# Back-diffusion leakage through a counterflow gas curtain

## The model

In spatial atomic layer deposition, a curtain of purge gas separates a zone containing water vapour from the zone of the second reactant. We model the curtain as a slab of width $w$ and ask how many water molecules cross it per unit area and time when the purge gas flows against them. At each prompt marked **Predict**, work out an answer before reading on.

Place the water zone at $x=0$ and the far edge at $x=w$. The concentration $c$ is the number of water molecules per volume, and a flux counts as positive toward increasing $x$. Both derivations start from these premises:

- **P1.** Transport is one-dimensional, through a constant cross-section. Walls and substrate motion are not part of the model.
- **P2.** The gas is an ideal mixture of water and nitrogen at uniform temperature and pressure, with a constant diffusion coefficient $D$.
- **P3.** The gas has the uniform velocity $-v$, with $v\ge 0$. It enters at $x=w$ and leaves at $x=0$.
- **P4.** Water is neither made nor consumed inside the curtain.
- **P5.** The water zone holds the concentration at $c_0$. The far edge is a perfect sink: it removes each water molecule that reaches it.
- **P6.** The state is steady.

The result to be derived is the leakage flux

$$J=\frac{v\,c_0}{e^{vw/D}-1}. \tag{1}$$

Both derivations take $v>0$ and then treat $v=0$ separately.

> **Predict.** Form one time from $w$ and $D$ and another from $w$ and $v$. What does their ratio measure?

The diffusion time is $w^2/D$ and the time in which the flow traverses the curtain is $w/v$. Their ratio is the Péclet number,

$$\mathrm{Pe}=\frac{vw}{D}.$$

It is also the width of the curtain measured in units of the length $\ell=D/v$.

## Route 1: solve the continuum flux balance

### Step 1. Write the flux

For a binary mixture of uniform total density, Fick's law gives the flux of one component, relative to the number-averaged velocity of the mixture, as $-D\,dc/dx$. In this route $-v$ is that number-averaged velocity.

> **Predict.** In the frame of the curtain the flow adds a second term. What is it, and what sign does it have?

The flow carries the concentration $c$ at velocity $-v$, so it contributes $-vc$:

$$J=-vc-D\frac{dc}{dx}. \tag{2}$$

Where the concentration falls toward the sink, the diffusive term is positive and the convective term is negative. The leak is their sum.

### Step 2. Conserve the water

By P4, the water content of a thin slice changes through the difference of the fluxes at its two faces:

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}. \tag{3}$$

> **Predict.** In the steady state, is the net flux larger near the water zone or near the sink?

It is the same at both. With $\partial c/\partial t=0$, equation (3) makes $J$ independent of $x$. Equation (2) is then a first-order differential equation for $c(x)$ containing an unknown constant $J$. The two edge conditions, $c(0)=c_0$ and $c(w)=0$, fix its integration constant and $J$ together.

### Step 3. Integrate across the curtain

Rearrange (2) as $dc/dx+(v/D)c=-J/D$.

> **Predict.** Which factor turns the left side into the derivative of a product?

The factor is $e^{vx/D}$, because differentiating it brings down $v/D$. Multiplication gives

$$\frac{d}{dx}\left(c\,e^{vx/D}\right)=-\frac{J}{D}\,e^{vx/D}. \tag{4}$$

Integrate from $0$ to $w$, taking the constant $J$ outside the integral:

$$c(w)\,e^{\mathrm{Pe}}-c(0)=-\frac{J}{v}\left(e^{\mathrm{Pe}}-1\right). \tag{5}$$

By P5 the left side is $-c_0$. Solving for the flux gives

$$J=\frac{v\,c_0}{e^{\mathrm{Pe}}-1},$$

which is (1). The flux is positive at every finite speed, so a counterflow of finite speed does not seal the curtain.

### Step 4. Switch off the flow

> **Predict.** The numerator of (1) vanishes as $v\to0$. Does the leak vanish with it?

The denominator vanishes too, as $vw/D$, and the ratio tends to

$$J_0=\frac{Dc_0}{w}.$$

Setting $v=0$ directly in (2) gives the same value: a constant flux then requires a linear profile, whose slope is $-c_0/w$. Define the suppression factor $S$ as the leak with flow divided by the leak without it:

$$S=\frac{J}{J_0}=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}=1-\frac{\mathrm{Pe}}{2}+\frac{\mathrm{Pe}^2}{12}-\dots \tag{6}$$

The series is the expansion about $\mathrm{Pe}=0$. Since $1/S=\int_0^1 e^{\mathrm{Pe}\,s}\,ds$ and the integrand grows with $\mathrm{Pe}$, the factor $S$ falls monotonically from 1 toward 0.

For strong flow, write (1) as $J=vc_0e^{-\mathrm{Pe}}/(1-e^{-\mathrm{Pe}})$. The simpler form $vc_0e^{-\mathrm{Pe}}$ therefore falls short of $J$ by the fraction $e^{-\mathrm{Pe}}$.

### Step 5. Recover the profile

> **Predict.** With the flow on, is the concentration at the middle of the curtain above or below $c_0/2$?

Integrate (4) from $x$ to $w$, use $c(w)=0$, and insert (1):

$$c(x)=c_0\,\frac{e^{v(w-x)/D}-1}{e^{\mathrm{Pe}}-1}. \tag{7}$$

At the middle this gives $c(w/2)=c_0/(e^{\mathrm{Pe}/2}+1)$, which is below $c_0/2$. The flow pushes the profile toward the water zone.

Differentiating (7) gives the diffusive flux, $-D\,dc/dx=J\,e^{v(w-x)/D}$. At the sink it equals $J$, because the flow has no water to carry there. At the water zone it equals $Je^{\mathrm{Pe}}$, and the flow carries back $vc_0=J(e^{\mathrm{Pe}}-1)$. The leak is thus the fraction $e^{-\mathrm{Pe}}$ of the diffusive flux at the entrance.

## Route 2: count the random walks that get across

This route follows single molecules. It uses neither Fick's law nor a concentration profile, and it obtains the flux as a rate of attempts times a probability of success.

### Step 1. Build the walk

Divide the curtain into $N\ge2$ equal steps of length $a=w/N$, with sites $j=0,1,\dots,N$. Each molecule hops forward, toward the sink, at rate $k_+$ and backward at rate $k_-$. The hops are independent of the molecule's past and of the other molecules.

Here $v$ and $D$ are defined by the motion of one molecule on an unbounded lattice: after a time $t$ its displacement has mean $-vt$ and variance $2Dt$.

> **Predict.** Which combination of the two rates fixes $v$, and which fixes $D$?

The numbers of forward and backward hops in a time $t$ are independent Poisson variables with means $k_+t$ and $k_-t$. The variance of a Poisson variable equals its mean. In the difference of the two counts the means subtract and the variances add, so

$$a(k_--k_+)=v,\qquad a^2(k_++k_-)=2D. \tag{8}$$

Solving these gives

$$k_\pm=\frac{D}{a^2}\mp\frac{v}{2a}. \tag{9}$$

Both rates must be positive, which requires $N>\mathrm{Pe}/2$. A given hop is forward with probability $f=k_+/(k_++k_-)$ and backward with probability $b=1-f$. Their ratio is

$$r=\frac{b}{f}=\frac{k_-}{k_+}=\frac{1+\mathrm{Pe}/(2N)}{1-\mathrm{Pe}/(2N)}>1. \tag{10}$$

### Step 2. Count the attempts

Each site stands for a slice of thickness $a$. The water zone holds the mean population of site 0 at $c_0a$ molecules per unit area. An attempt begins when a molecule hops from site 0 to site 1. It fails when the molecule returns to site 0 and rejoins the reservoir, and it succeeds when the molecule reaches site $N$ and is removed.

> **Predict.** Let $Q_j$ be the probability that a molecule starting at site $j$ reaches $N$ before 0. How is the leak expressed through it?

Attempts begin at the rate $k_+c_0a$ per unit area, and each begins at site 1. A time $t$ after the source is switched on, the arrival rate at the sink is this rate times the probability that an attempt succeeds within a time $t$. At long times that probability becomes $Q_1$, so the steady lattice flux is

$$J_N=k_+c_0a\,Q_1. \tag{11}$$

### Step 3. Find a fair score

To find $Q_1$ without listing paths, give a molecule at site $j$ a score whose mean is unchanged by a hop. Such a score is called a martingale. The position $j$ does not serve, because a hop changes it on average by $f-b<0$.

> **Predict.** Try the score $z^j$. For which $z$ does the rarer forward hop gain as much, on average, as the backward hop loses?

After one hop the mean score is $fz^{j+1}+bz^{j-1}$. It equals $z^j$ when $fz^2-z+b=0$. Because $f+b=1$, this condition factors as

$$(z-1)(fz-b)=0.$$

The root $z=1$ gives a constant score, which cannot distinguish success from failure. The other root is $z=r$. The score $r^j$ therefore keeps its mean from hop to hop.

### Step 4. Let the walk finish

Freeze the score when the molecule reaches site 0 or site $N$. A frozen score keeps its mean as well, so for a start at site $j$ the mean score is $r^j$ after any number of hops.

The walk finishes with probability 1. From any interior site, a run of $N$ forward hops would end it, and such a run has probability $f^N$. The probability of being unfinished after $m$ blocks of $N$ hops is thus at most $(1-f^N)^m$, which tends to zero. Since no score exceeds $r^N$, the contribution of unfinished walks to the mean also tends to zero.

> **Predict.** A finished walk has one of two scores. What equation for $Q_j$ follows?

The final score is $r^N$ with probability $Q_j$ and $r^0=1$ with probability $1-Q_j$. Equating its mean to the starting score gives $r^j=Q_jr^N+1-Q_j$, or

$$Q_j=\frac{r^j-1}{r^N-1}. \tag{12}$$

### Step 5. Multiply attempts by successes

Insert $Q_1=(r-1)/(r^N-1)$ into (11).

> **Predict.** What does the product $k_+a\,(r-1)$ reduce to?

By (10) it is $a(k_--k_+)$, and by (8) that is $v$. Hence

$$J_N=\frac{v\,c_0}{r^N-1}. \tag{13}$$

The prefactor $v$ comes from the difference of the hop rates, and the denominator from their ratio compounded over $N$ steps.

### Step 6. Shrink the steps

Let $N\to\infty$ at fixed $w$, $v$ and $D$.

> **Predict.** The attempt rate grows as $Dc_0/a$ when $a\to0$. Why does the leak stay finite?

The probability of success shrinks in proportion to $a$, since $r-1=v/(k_+a)$ approaches $va/D$. The two factors have already been combined in (13), and what remains is the limit of $r^N$. Use $\ln[(1+y)/(1-y)]=2(y+y^3/3+\dots)$, valid for $|y|<1$, with $y=\mathrm{Pe}/(2N)$:

$$N\ln r=\mathrm{Pe}+\frac{\mathrm{Pe}^3}{12N^2}+\dots \tag{14}$$

Thus $r^N\to e^{\mathrm{Pe}}$, and

$$\lim_{N\to\infty}J_N=\frac{v\,c_0}{e^{vw/D}-1},$$

which is (1) again. Every term of (14) is positive, so $J_N$ approaches $J$ from below. Expanding (13) to first order in the correction gives the leading relative deficit:

$$1-\frac{J_N}{J}\simeq\frac{\mathrm{Pe}^3}{12N^2\left(1-e^{-\mathrm{Pe}}\right)}. \tag{15}$$

### Step 7. Switch off the flow

> **Predict.** At $v=0$ the two roots of Step 3 coincide. Which score is fair now?

With $f=b$, the position $j$ itself keeps its mean. The argument of Step 4 gives $j=NQ_j$, so $Q_1=1/N$. With $k_+=D/a^2$, equation (11) becomes

$$J_N=\frac{D}{a^2}\,c_0a\,\frac1N=\frac{Dc_0}{w}$$

for every $N$. This is the flux $J_0$ of Route 1.

## Water vapour and a nitrogen curtain

Take a nitrogen curtain of width 5 mm at 150 °C, that is, $T=$ 423.15 K. Assume a total pressure of 100 kPa, a water partial pressure $p_0=$ 100 Pa in the water zone, a diffusion coefficient $D=$ 0.5 cm²/s and a purge speed $v=$ 10 cm/s. These four values are assumed parameters, and the results below belong to this model.

The ideal gas law gives $c_0=p_0/(k_BT)=$ 1.71 × 10¹⁶ cm⁻³. Without flow the leak is $J_0=$ 1.71 × 10¹⁶ cm⁻² s⁻¹. With flow, $\ell=$ 0.500 mm and $\mathrm{Pe}=$ 10.0, so (1) gives $J=$ 7.77 × 10¹² cm⁻² s⁻¹. By (7), the concentration at the middle of the curtain is the fraction 0.00669 of $c_0$.

The table compares this speed with three other assumed speeds.

| $v$ (cm/s) | $\mathrm{Pe}$ | $S$ | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|
| 1 | 1.0 | 0.582 | 9.96 × 10¹⁵ |
| 5 | 5.0 | 0.0339 | 5.81 × 10¹⁴ |
| 10 | 10.0 | 4.54 × 10⁻⁴ | 7.77 × 10¹² |
| 20 | 20.0 | 4.12 × 10⁻⁸ | 7.06 × 10⁸ |

> **Predict.** Doubling the width and doubling the speed both double $\mathrm{Pe}$. Do they reduce the leak equally?

Use $e^{2\mathrm{Pe}}-1=(e^{\mathrm{Pe}}-1)(e^{\mathrm{Pe}}+1)$ in (1). Doubling the width multiplies the leak by $1/(e^{\mathrm{Pe}}+1)$, here 4.54 × 10⁻⁵. Doubling the speed also doubles the prefactor, so it leaves twice as much leakage as doubling the width.

> **Predict.** What speed gives a target suppression $S_*=$ 1 × 10⁻⁶? Is it enough to set $e^{-\mathrm{Pe}}=S_*$?

That choice gives $\mathrm{Pe}=$ 13.8, which is too small because it omits the factor $\mathrm{Pe}$ in (6). The correct condition is $\mathrm{Pe}=\ln(1+\mathrm{Pe}/S_*)$. It has a single positive root, since $S$ is monotonic. The root is $\mathrm{Pe}=$ 16.6, and the required speed is 16.6 cm/s.

The full suppression factor (6) is compared in the figure with its strong-flow form $\mathrm{Pe}\,e^{-\mathrm{Pe}}$ and with the bare exponential $e^{-\mathrm{Pe}}$, over Péclet numbers that correspond to speeds up to 20 cm/s at $w=$ 5 mm and $D=$ 0.5 cm²/s. The strong-flow form fails for weak flow but merges with $S$ once $\mathrm{Pe}$ exceeds about 3. The bare exponential stays below $S$, by a factor close to $\mathrm{Pe}$ for strong flow, so it crosses the target already at $\mathrm{Pe}=$ 13.8, while $S$ reaches it only at 16.6.

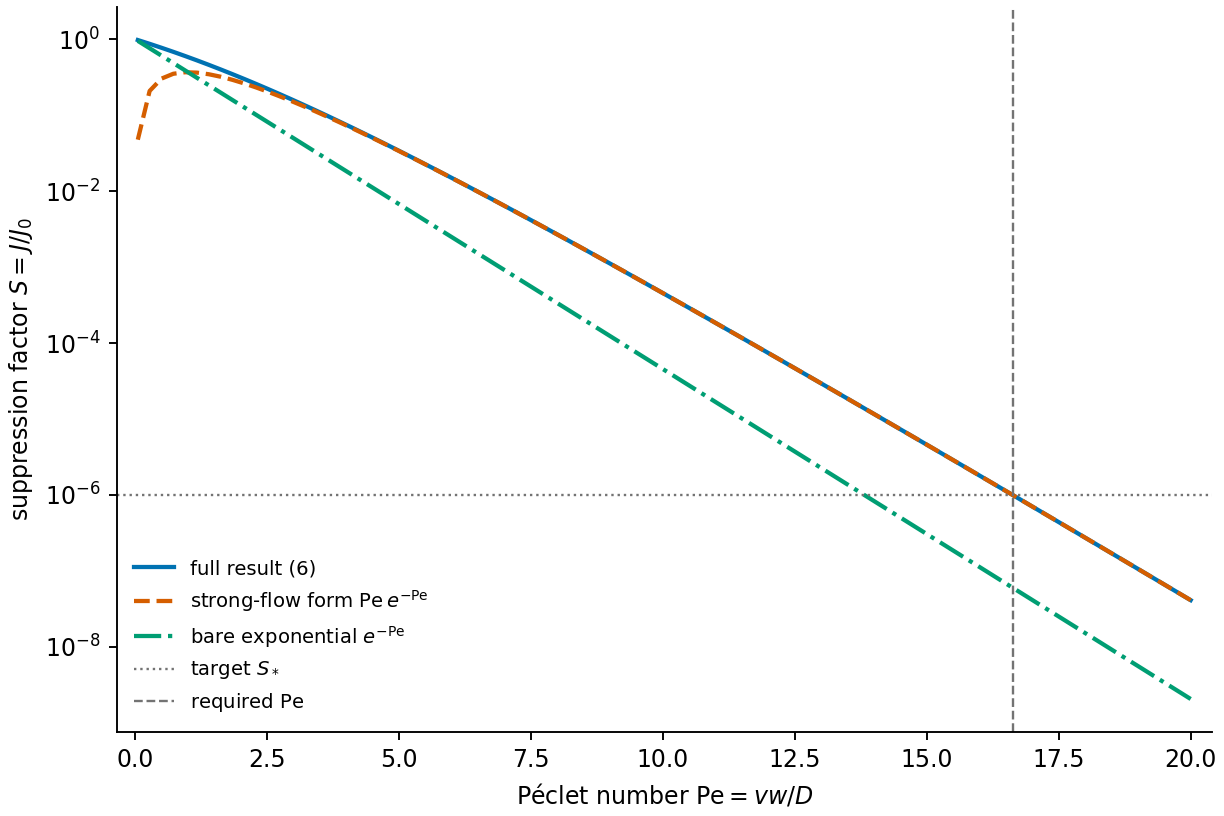

Finally, evaluate the walk of Route 2 at $\mathrm{Pe}=$ 10.0:

| $N$ | $r$ | $Q_1$ | $J_N/J$ |
|---|---|---|---|
| 10 | 3.000 | 3.39 × 10⁻⁵ | 0.37301 |
| 100 | 1.105 | 4.74 × 10⁻⁶ | 0.99169 |
| 1000 | 1.010 | 4.56 × 10⁻⁷ | 0.99992 |

From row to row of the table the probability of success falls, while the flux rises toward $J$. In the last row the relative deficit is 8.33 × 10⁻⁵, and (15) gives 8.33 × 10⁻⁵.

## What each route assumes

Both routes use P1 to P6, and neither restricts the size of $\mathrm{Pe}$. Their agreement shows that the continuum description and the limit of the walk give the same flux under these shared premises. It does not test the premises themselves.

### Route 1

Route 1 assumes that the concentration is a differentiable field and that the local law (2) holds up to both edges. It represents the sink by the boundary value $c(w)=0$. It makes no statement about the path of a single molecule.

> **Predict.** Did Route 1 need the water to be dilute?

It did not, given a constant $D$ and the definition of $v$ as a number-averaged speed. Dilution enters if $v$ is identified with the nitrogen supply. Let $c_g$ be the total number density. The total flux is $-c_gv$ and the water flux is $J$, so the nitrogen flux is $-(c_gv+J)$. The speed inferred from that supply is $v_s=v+J/c_g$, and by (1)

$$\frac{v_s-v}{v}=\frac{c_0/c_g}{e^{\mathrm{Pe}}-1}.$$

In the example the water mole fraction $c_0/c_g$ is 0.00100, and this relative difference is 4.54 × 10⁻⁸.

### Route 2

Route 2 assumes four things about the motion, each used at a definite step:

- **Hops have no memory.** This gives the Poisson counts in Step 1 and lets the mean score be computed from the present site in Step 3.
- **Molecules move independently, with the same rates at each site.** This lets one probability $Q_1$ describe all attempts in Step 2.
- **Hops join neighbouring sites.** A molecule then lands on an edge without overshooting it, which leaves two final scores in Step 4.
- **The step length tends to zero**, with $N>\mathrm{Pe}/2$ along the way. At finite $N$ the result is (13).

> **Predict.** Route 1 defines $D$ by a flux and Route 2 by a variance. Why are they the same coefficient?

Apply (2) and (3) to a pulse of water on an unbounded line, with a concentration that decays fast enough for boundary terms to vanish. Let angle brackets denote averages weighted by $c$. Integration by parts gives

$$\frac{d\langle x\rangle}{dt}=-v,\qquad \frac{d\langle x^2\rangle}{dt}=-2v\langle x\rangle+2D.$$

The variance $\langle x^2\rangle-\langle x\rangle^2$ therefore grows at the rate $2D$. The continuum pulse has the drift and spreading that define $v$ and $D$ in (8).

### The shared premise of a perfect sink

Keep the other premises, but hold the far edge at a concentration $c_w\ge0$.

> **Predict.** What changes in each route?

In Route 1, the term $c(w)e^{\mathrm{Pe}}$ in (5) survives. In Route 2, site $N$ launches attempts of its own at the rate $k_-c_wa$. By (12) they reach site 0 with probability $1-Q_{N-1}=r^{N-1}(r-1)/(r^N-1)$, giving a reverse flux $vc_wr^N/(r^N-1)$ to subtract from (13). As $N\to\infty$, both routes give the net flux

$$J'=v\,\frac{c_0-c_we^{\mathrm{Pe}}}{e^{\mathrm{Pe}}-1}. \tag{16}$$

This is largest at $c_w=0$, so (1) is an upper bound on the net leak for these far-edge conditions. The net flux vanishes at $c_w=c_0e^{-\mathrm{Pe}}$, which in the example corresponds to a water partial pressure of 0.00454 Pa.

If the far edge removes water at a finite rate, $J'=\kappa c_w$ with a removal velocity $\kappa$, eliminating $c_w$ from (16) gives

$$J'=\frac{J}{1+\dfrac{v}{\kappa\left(1-e^{-\mathrm{Pe}}\right)}}.$$

The perfect-sink result (1) is therefore recovered when $\kappa\gg v/(1-e^{-\mathrm{Pe}})$. This condition becomes $\kappa\gg D/w$ without flow and $\kappa\gg v$ at large Péclet number.